# Steady cycle of thermal atomic layer etching with logarithmic fluorination and incomplete removal

**1. At "one cycle": the premises.** A flat, laterally uniform Al₂O₃ surface, on a body thick enough not to be used up, is exposed in turn to HF and to a ligand-exchange precursor. In the model the HF converts oxide into fluoride,

$$\mathrm{Al_2O_3+6\,HF\to 2\,AlF_3+3\,H_2O},$$

and the precursor converts fluoride into volatile products. The fluoride thickness $x$ is defined as the number of Al atoms bound as fluoride per unit area, divided by a fixed Al number density $n_F$ of the fluoride. It is treated as a continuous variable with $x\ge 0$. Four premises fix the dynamics.

- **P1, fluorination.** At time $t'$ after the start of an HF pulse the layer grows as
$$\frac{dx}{dt'}=\frac{L}{T_0}\,e^{-x/L}.\tag{1}$$
The length $L$ and the time $T_0$ are positive constants at the chosen temperature and HF pressure. No aluminium leaves the solid in this step.
- **P2, removal.** A precursor pulse that finds a fluoride thickness $y$ removes the thickness $\min(y,r)$. The cap $r>0$ is a constant, and the precursor does not attack the oxide.
- **P3, no memory.** The thickness describes the state of the surface completely. Fluoride left from an earlier cycle slows the growth as fresh fluoride does, and the purges between pulses change nothing.
- **P4, repetition.** Every HF pulse has the same duration $t>0$.

Three dimensionless abbreviations are used throughout:

$$\tau=\frac{t}{T_0},\qquad \rho=\frac{r}{L},\qquad q=e^{-\rho},\quad 0<q<1.$$

**2. At "slowing uptake": what the two constants mean.** By (1), bare oxide fluorinates at the rate $L/T_0$, and each added thickness $L$ divides the rate by $e$. Each AlF₃ unit takes three HF molecules, so the HF uptake per unit area and time is $3n_F\,dx/dt'$ and slows by the same factor. The rate is positive at every finite thickness. The layer therefore has no limiting thickness within a pulse, and a steady cycle has to come from a balance between the two half-cycles.

**3. At the integration: the lower limit.** Let a pulse begin with a thickness $x$ and end with a thickness $y$. Separating the variables in (1), with $\xi$ as the running thickness, gives

$$t=\frac{T_0}{L}\int_x^y e^{\xi/L}\,d\xi=T_0\left(e^{y/L}-e^{x/L}\right).\tag{2}$$

Solving for the final thickness,

$$y=L\ln\!\left(e^{x/L}+\tau\right).\tag{3}$$

For $x=0$ this is the logarithmic law $y=L\ln(1+\tau)$. For $x>0$ the thickness gained in the pulse follows by taking the factor $e^{x/L}$ out of the logarithm:

$$g(x)=y-x=L\ln\!\left(1+\tau e^{-x/L}\right).\tag{4}$$

The gain decreases strictly with $x$ and tends to zero as $x\to\infty$. Adding $L\ln(1+\tau)$ to a residue would thus overstate the new thickness, because the residue has already slowed the reaction when the pulse begins.

Equation (2) also identifies the quantity that does add. A pulse raises $e^{x/L}$ by $\tau$, whatever the starting thickness. Two pulses with no removal between them therefore act as one pulse of their combined duration.

**4. At "up to $r$ is removed": the bookkeeping.** Number the cycles $n=1,2,\dots$ and let $x_0$ be the initial thickness. Cycle $n$ starts from the residue $x_{n-1}$, reaches $y_n$ at the end of the HF pulse, loses $d_n$ to the precursor and leaves $x_n$. By P3 the residue of one cycle is the lower limit of the integral (2) in the next. Equation (3) and P2 then give

$$y_n=L\ln\!\left(e^{x_{n-1}/L}+\tau\right),\qquad d_n=\min(y_n,r),\qquad x_n=\max(0,\,y_n-r).\tag{5}$$

The cap is said to *bind* in cycle $n$ when $y_n\ge r$, so that $d_n=r$. Removal is *incomplete* when $y_n>r$, so that $x_n>0$.

The thickness grown in the cycle is $g_n=y_n-x_{n-1}$. Since $y_n=d_n+x_n$,

$$g_n=d_n+x_n-x_{n-1}.\tag{6}$$

A cycle is called *steady* when it leaves the residue it found, $x_n=x_{n-1}$. By (6) this is the same as saying that growth and removal are equal. Steady values carry an asterisk.

**5. At the change of variable: why the recursion becomes simple.** Put $u_n=e^{x_n/L}$, so that $u_n\ge 1$, with $u_n=1$ for bare oxide. Fluorination adds $\tau$ to this variable. Subtracting $r$ from a thickness multiplies it by $q$. The exponential is increasing, so it can be taken inside the maximum in (5), where it turns the lower bound 0 into 1. The whole cycle becomes

$$u_n=\Phi(u_{n-1}),\qquad \Phi(u)=\max\{1,\;q\,(u+\tau)\}.\tag{7}$$

The map $\Phi$ has a constant branch, on which the precursor clears the surface, and a linear branch, on which it removes $r$.

**6. At "the steady state": both branches have to be tried.** A steady cycle is a solution of $u^*=\Phi(u^*)$. A candidate from either branch counts as a solution if that branch is the larger one at the candidate.

On the constant branch the candidate is $u^*=1$. It is admissible when $q(1+\tau)\le 1$, that is, when

$$\tau\le e^{\rho}-1.$$

On the linear branch the candidate solves $u=q(u+\tau)$. Calling it $w$,

$$w=\frac{q\,\tau}{1-q}=\frac{\tau}{e^{\rho}-1}.\tag{8}$$

It is admissible when $w\ge 1$, that is, when

$$\tau\ge e^{\rho}-1.$$

The two conditions cover all positive $\tau$. They overlap at $\tau=e^\rho-1$, where $w=1$ and the candidates coincide. There is therefore one steady cycle for each pulse length, given by

$$u^*=\max(1,w).\tag{9}$$

The branches meet at the threshold pulse length

$$t_c=T_0\left(e^{r/L}-1\right),\tag{10}$$

in terms of which $w=t/t_c$. Using (8) below the threshold would give $w<1$ and hence a negative residue, which the maximum in (7) excludes.

**7. At the result: back to thicknesses.** The steady residue is $x^*=L\ln u^*$, and by (3) the steady layer before removal is $y^*=L\ln(u^*+\tau)$. On the linear branch

$$w+\tau=\tau\left(\frac{q}{1-q}+1\right)=\frac{\tau}{1-q}.$$

Under P1 to P4, **the cap binds in the steady cycle when $t/T_0\ge e^{r/L}-1$**, and then

$$\boxed{\,y^*=L\ln\frac{t/T_0}{1-e^{-r/L}},\qquad x^*=y^*-r=L\ln\frac{t}{t_c},\qquad d^*=r.\,}\tag{11}$$

**For $t/T_0<e^{r/L}-1$ the surface is cleared in every steady cycle**, and

$$\boxed{\,y^*=d^*=L\ln\!\left(1+\frac{t}{T_0}\right),\qquad x^*=0.\,}\tag{12}$$

At $t=t_c$ the argument of the logarithm for $y^*$ in (11) is $(e^\rho-1)/(1-e^{-\rho})=e^\rho$, and that in (12) is $1+(e^\rho-1)=e^\rho$. Both give $y^*=r$, so the thicknesses are continuous across the threshold. The inequality $\tau\ge e^\rho-1$ is equivalent to $L\ln(1+\tau)\ge r$, and the removal in both regimes can be written as

$$d^*=\min\{r,\;L\ln(1+t/T_0)\}.\tag{13}$$

**8. At the factor $1-e^{-r/L}$: where it comes from.** When the cap binds, each HF pulse of the steady cycle must regrow the slab that the precursor took, from $y^*-r$ to $y^*$. By (2) this takes the time

$$t=T_0\left(e^{y^*/L}-e^{(y^*-r)/L}\right)=T_0\,e^{y^*/L}\left(1-e^{-r/L}\right).$$

Solving for $y^*$ gives (11) again. The term $e^{-r/L}$ is the contribution of the lower limit of the integral, that is, of the residue.

The same relation explains the threshold. The time needed to grow a slab of thickness $r$ increases with the thickness already present. Its least value belongs to a slab grown on bare oxide, and that value is $t_c$. A shorter pulse cannot supply $r$ from any starting thickness. A longer pulse supplies more than $r$ on bare oxide, and the surplus accumulates and slows the growth until the gain (4) has fallen to $r$.

Above the threshold the steady layer consequently exceeds the layer formed by a single pulse on bare oxide, by

$$y^*-L\ln(1+\tau)=L\ln\frac{\tau}{(1+\tau)(1-q)}.$$

Because $\tau/(1+\tau)$ increases with $\tau$, this excess rises from zero at the threshold towards $-L\ln(1-q)$ for long pulses.

**9. At "the cycle settles": a fixed point still has to be reached.** For any real numbers $A$ and $B$, raising each to at least 1 cannot increase their distance: $|\max(1,A)-\max(1,B)|\le|A-B|$. Applied to (7), this gives

$$|\Phi(u)-\Phi(v)|\le q\,|u-v|.$$

Setting $v=u^*$ and repeating the step $n$ times,

$$|u_n-u^*|\le q^n\,|u_0-u^*|.$$

Since $q<1$, the sequence converges to $u^*$ from every initial thickness. The logarithm has slope at most 1 for $u\ge 1$, so $|x_n-x^*|\le L|u_n-u^*|$ and the thickness converges too. A lasting alternation between thick and thin cycles is thereby excluded.

**10. At "after a few cycles": how many.** Subtracting $w=q(w+\tau)$ from the linear branch of (7) gives $u_n-w=q\,(u_{n-1}-w)$. As long as this branch applies, $u_n=w+(u_0-w)q^n$.

If $w\ge 1$, this expression is a weighted mean of $u_0$ and $w$, both at least 1, and the linear branch applies in every cycle. If $w<1$, the expression decreases towards $w$ and reaches or passes 1 after finitely many cycles. From then on the surface is cleared each time, since 1 is the fixed point. Both cases are contained in

$$u_n=\max\{1,\;w+(u_0-w)\,q^n\}.\tag{14}$$

Below the threshold, an initial layer is therefore gone after the first cycle whose number satisfies

$$n\ge\frac{L}{r}\ln\frac{u_0-w}{1-w}.\tag{15}$$

A surface that starts bare is steady from its first cycle in this regime.

Above the threshold, a bare start gives $u_n=w\,[1-(1-1/w)q^n]$. The residue rises monotonically and falls short of its steady value by

$$x^*-x_n=-L\ln\!\left[1-\left(1-\frac1w\right)q^n\right].\tag{16}$$

The layer before removal, $y_n=x_n+r$, has the same shortfall. For a chosen tolerance $\delta>0$, the condition $x^*-x_n\le\delta$ is equivalent to $(1-1/w)q^n\le 1-e^{-\delta/L}$. Taking logarithms and using $\ln q=-r/L$,

$$n\ge\frac{L}{r}\ln\frac{1-t_c/t}{1-e^{-\delta/L}}.\tag{17}$$

The scale of the settling time, counted in cycles, is $L/r$. The numerator inside the logarithm is less than 1, so the required number of cycles stays bounded however long the HF pulse is made.

**11. At "is etched": fluoride thickness and oxide thickness differ.** All thicknesses so far refer to the fluoride. Let $n_O$ be the Al number density of the oxide, also taken as fixed. Aluminium is conserved during fluorination, so growing a fluoride thickness $g$ consumes an oxide thickness $\kappa g$, where

$$\kappa=\frac{n_F}{n_O}.$$

In the steady cycle growth equals removal, and the oxide etched per cycle is

$$E=\kappa\,d^*=\kappa\min\{r,\;L\ln(1+t/T_0)\}.\tag{18}$$

For a bare start, $d_n=d^*$ in every cycle. Below the threshold this holds because the first cycle is already steady, and above it because $y_n\ge y_1\ge r$. Summing (6) over $N$ cycles, the differences of the residues cancel in pairs. The oxide boundary has then receded by

$$Z_N=\kappa\sum_{n=1}^N g_n=\kappa\,(N d^*+x_N).\tag{19}$$

The outer surface lies a distance $x_N$ above that boundary, so it has receded by

$$H_N=Z_N-x_N=NE-(1-\kappa)\,x_N.\tag{20}$$

As $x_N\to x^*$, both depths approach straight lines in $N$ with the slope $E$. Their intercepts are $\kappa x^*$ and $-(1-\kappa)x^*$. Above the threshold the amount of aluminium carried away is thus constant from the first cycle, while the oxide consumed per cycle starts higher and decreases towards $E$. If $\kappa<1$, the fluoride occupies more volume than the oxide it replaces, and $H_N$ is negative for as long as $(1-\kappa)x_N$ exceeds $NE$.

**12. At "saturation": what a plateau shows.** Differentiating (18) with respect to the pulse length gives

$$\frac{\partial E}{\partial t}=\frac{\kappa L}{T_0+t}\quad(t<t_c),\qquad \frac{\partial E}{\partial t}=0\quad(t>t_c).$$

Since $T_0+t_c=T_0e^{\rho}$, the slope drops at the threshold from $\kappa(L/T_0)e^{-r/L}$ to zero. The etch per cycle has a corner followed by a flat plateau, although the fluorination law (1) has no limiting thickness. A plateau in $E(t)$ therefore does not imply that the HF reaction has stopped. On the plateau, by (11), each doubling of $t$ adds $L\ln 2$ to both $x^*$ and $y^*$ and leaves $E$ unchanged.

The dependence on the cap is complementary. At fixed $t$, the etch per cycle equals $\kappa r$ until $r$ reaches $L\ln(1+\tau)$ and is independent of $r$ beyond that value. The pulse length $t_c$ is the shortest that gives the full etch $\kappa r$ and also the longest that leaves no residue.

**13. At "synergy": each reactant by itself.** Define the synergy of an $N$-cycle run from a bare surface as the fraction of the consumed oxide that remains after subtracting what each reactant would consume alone in $N$ pulses. The precursor alone consumes none, by P2. HF alone acts as one pulse of duration $Nt$, by comment 3, and consumes $\kappa L\ln(1+N\tau)$. With (19),

$$S_N=1-\frac{L\ln(1+N\tau)}{N d^*+x_N}.\tag{21}$$

The numerator of the fraction grows logarithmically and its denominator at least linearly, so $S_N\to 1$ as $N\to\infty$ in both regimes. Incomplete removal is compatible with a long-run synergy of unity.

**14. At the numbers: a thin AlF₃ layer on Al₂O₃.** Take a model with the assumed parameters $L$ = 0.25 nm, $T_0$ = 0.2 s and $r$ = 0.2 nm, and an assumed Al density in the fluoride of $n_F$ = 2.0 × 10²² cm⁻³. The results below rest on these assumptions and are the model's.

The oxide is given the corundum structure, with six formula units, or 12 Al atoms, in a hexagonal cell of volume $(\sqrt3/2)\,a^2c$. The compiled lattice constants (Lallet 2009, room temperature presumed) are $a$ = 4.7589 Å and $c$ = 12.991 Å, and the model uses them unchanged at the process temperature. They give $n_O$ = 4.71 × 10²² cm⁻³ and $\kappa$ = 0.425.

The cap corresponds to $\rho$ = 0.800 and $q$ = 0.449, and the threshold (10) is $t_c$ = 0.245 s. An HF pulse of $t$ = 2 s has $\tau$ = 10 and lies above the threshold, with $w$ = 8.16. Iterating (5) from a bare surface gives the numbered rows of the table, and (11) gives the last row.

| Cycle $n$ | Grown, $g_n$ (nm) | Before removal, $y_n$ (nm) | Removed, $d_n$ (nm) | Residue, $x_n$ (nm) |
|---|---|---|---|---|
| 1 | 0.599 | 0.599 | 0.200 | 0.399 |
| 2 | 0.277 | 0.676 | 0.200 | 0.476 |
| 3 | 0.228 | 0.704 | 0.200 | 0.504 |
| 4 | 0.212 | 0.716 | 0.200 | 0.516 |
| 5 | 0.205 | 0.721 | 0.200 | 0.521 |
| steady | 0.200 | 0.725 | 0.200 | 0.525 |

For a tolerance $\delta$ = 0.005 nm, the right side of (17) is 4.74, so the residue is within that tolerance from cycle 5 onward. The steady layer before removal is 0.125 nm thicker than the layer formed in the first pulse.

By (18) the steady cycle etches 0.0849 nm of oxide. In the first cycle the oxide boundary recedes by 0.255 nm, while by (20) the outer surface rises by 0.145 nm, although fluoride has been removed.

If the pulse is now shortened to 0.1 s, the cycle lies below the threshold, with $w$ = 0.408. By (15) the accumulated residue is gone after 4 cycles. Each later cycle follows (12): it forms and removes 0.101 nm of fluoride and etches 0.0430 nm of oxide. At the threshold pulse of 0.245 s, the steady cycle etches the full 0.0849 nm of oxide and leaves no fluoride behind.

The HF pulse length $t$ runs along the logarithmic axis of the plot, which shows the steady thicknesses (11) and (12) and the single-pulse layer $L\ln(1+\tau)$ for $L$ = 0.25 nm, $T_0$ = 0.2 s and $r$ = 0.2 nm. Below $t_c$ = 0.245 s there is no residue, and $y^*$ and $d^*$ both coincide with the single-pulse layer. Above $t_c$ the removal, and with it the etch per cycle $E=\kappa d^*$, stays on its plateau, while $x^*$ and $y^*$ rise as parallel straight lines a distance $r$ apart and $y^*$ exceeds the single-pulse layer.

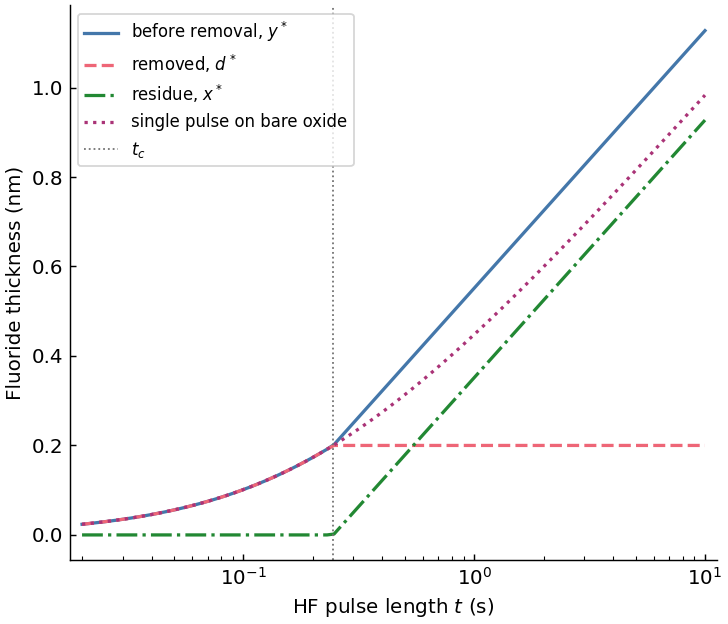

